A glassy film can be made to forget the stress it was grown with. While it is hot it flows, and a stress present at the start of cooling decays by a factor $e^{-F}$, where $F$ is the cooling time measured in relaxation times, $F=\int dt/\tau$. The relaxation time $\tau$ is proportional to the viscosity and rises steeply as the film cools, so almost all of $F$ is collected in the first few tens of kelvin below the start temperature $T_0$. Choosing $T_0$ therefore means choosing how much the film forgets.

Take a silica film on a silicon wafer, modelled with rough material values and a single relaxation time that follows an Arrhenius law. The growth stress varies from batch to batch, anywhere between 300 MPa of tension and 300 MPa of compression. The furnace cools at 1 K/min, without a hold at $T_0$. The specification allows growth stress to contribute at most 1 MPa at room temperature. Where should cooling begin?

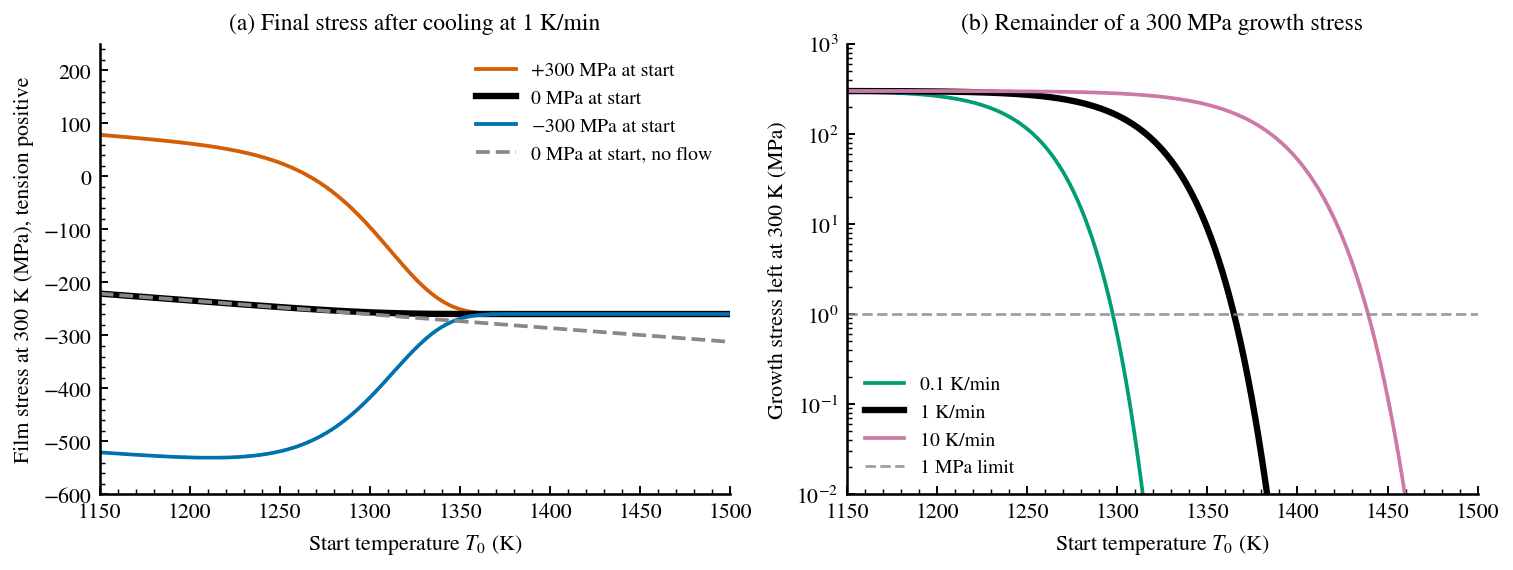

In panel (a), the solid curves show three such histories. Toward the right they merge: the film's past no longer matters. Panel (b) shows how completely it has been lost. The black curve meets the 1 MPa line near 1365 K, which is the lowest start temperature that meets the specification if the viscosity is exactly as assumed.

It rarely is, since the viscosity of silica depends strongly on water content and growth conditions. Suppose it is ten times higher at every temperature. Every $\tau$ is then ten times longer, and $F$ ten times smaller. Reducing 300 MPa to 1 MPa required $F=\ln 300\approx5.7$; the stiffer film gets only 0.57 and keeps

$$
300\,e^{-0.57}\approx170\ \text{MPa}.
$$

The figure already contains this film. Cooling ten times faster also divides $F$ by ten, so the pink curve, drawn for 10 K/min, serves equally for a tenfold viscosity at 1 K/min. Go straight up from the black curve's crossing to the pink curve to find the 170 MPa. An exponential that erases stress so thoroughly is just as unforgiving when its exponent falls short.

The same equivalence supplies the remedy. To allow for a tenfold error in viscosity, keep the ramp at 1 K/min but take the start temperature from the point where the *pink* curve meets the 1 MPa line. The horizontal distance between the black and pink crossings is the safety margin in kelvin. At 1 K/min, it is also the extra cooling time in minutes: little more than an hour.

Does the hotter start leave the film more compressed? Silicon contracts more than silica, so an elastic film would gain 0.26 MPa of compression for every added kelvin, as the grey dashed line in panel (a) shows. The black curve follows that line at low $T_0$, then leaves it and becomes level. In the hottest part of the cooling, flow removes the new mismatch stress almost as fast as it forms. Extend the level part to the left until it meets the dashed line: the meeting point, near 1300 K, is the temperature from which the film behaves as if it had cooled elastically. Starting higher does not move that point, so for the assumed viscosity the margin adds practically no compression.

A change in viscosity does move it. Tenfold stiffer silica stops flowing about 65 K higher, which adds roughly $65\times0.26\approx17$ MPa of compression, however hot the start. The choice of setting thus depends on what must be controlled. To remove differences in growth stress, start above the pink crossing. To hold the total stress within a few megapascals, do that and control the viscosity as well, through the water content and growth conditions of the oxide.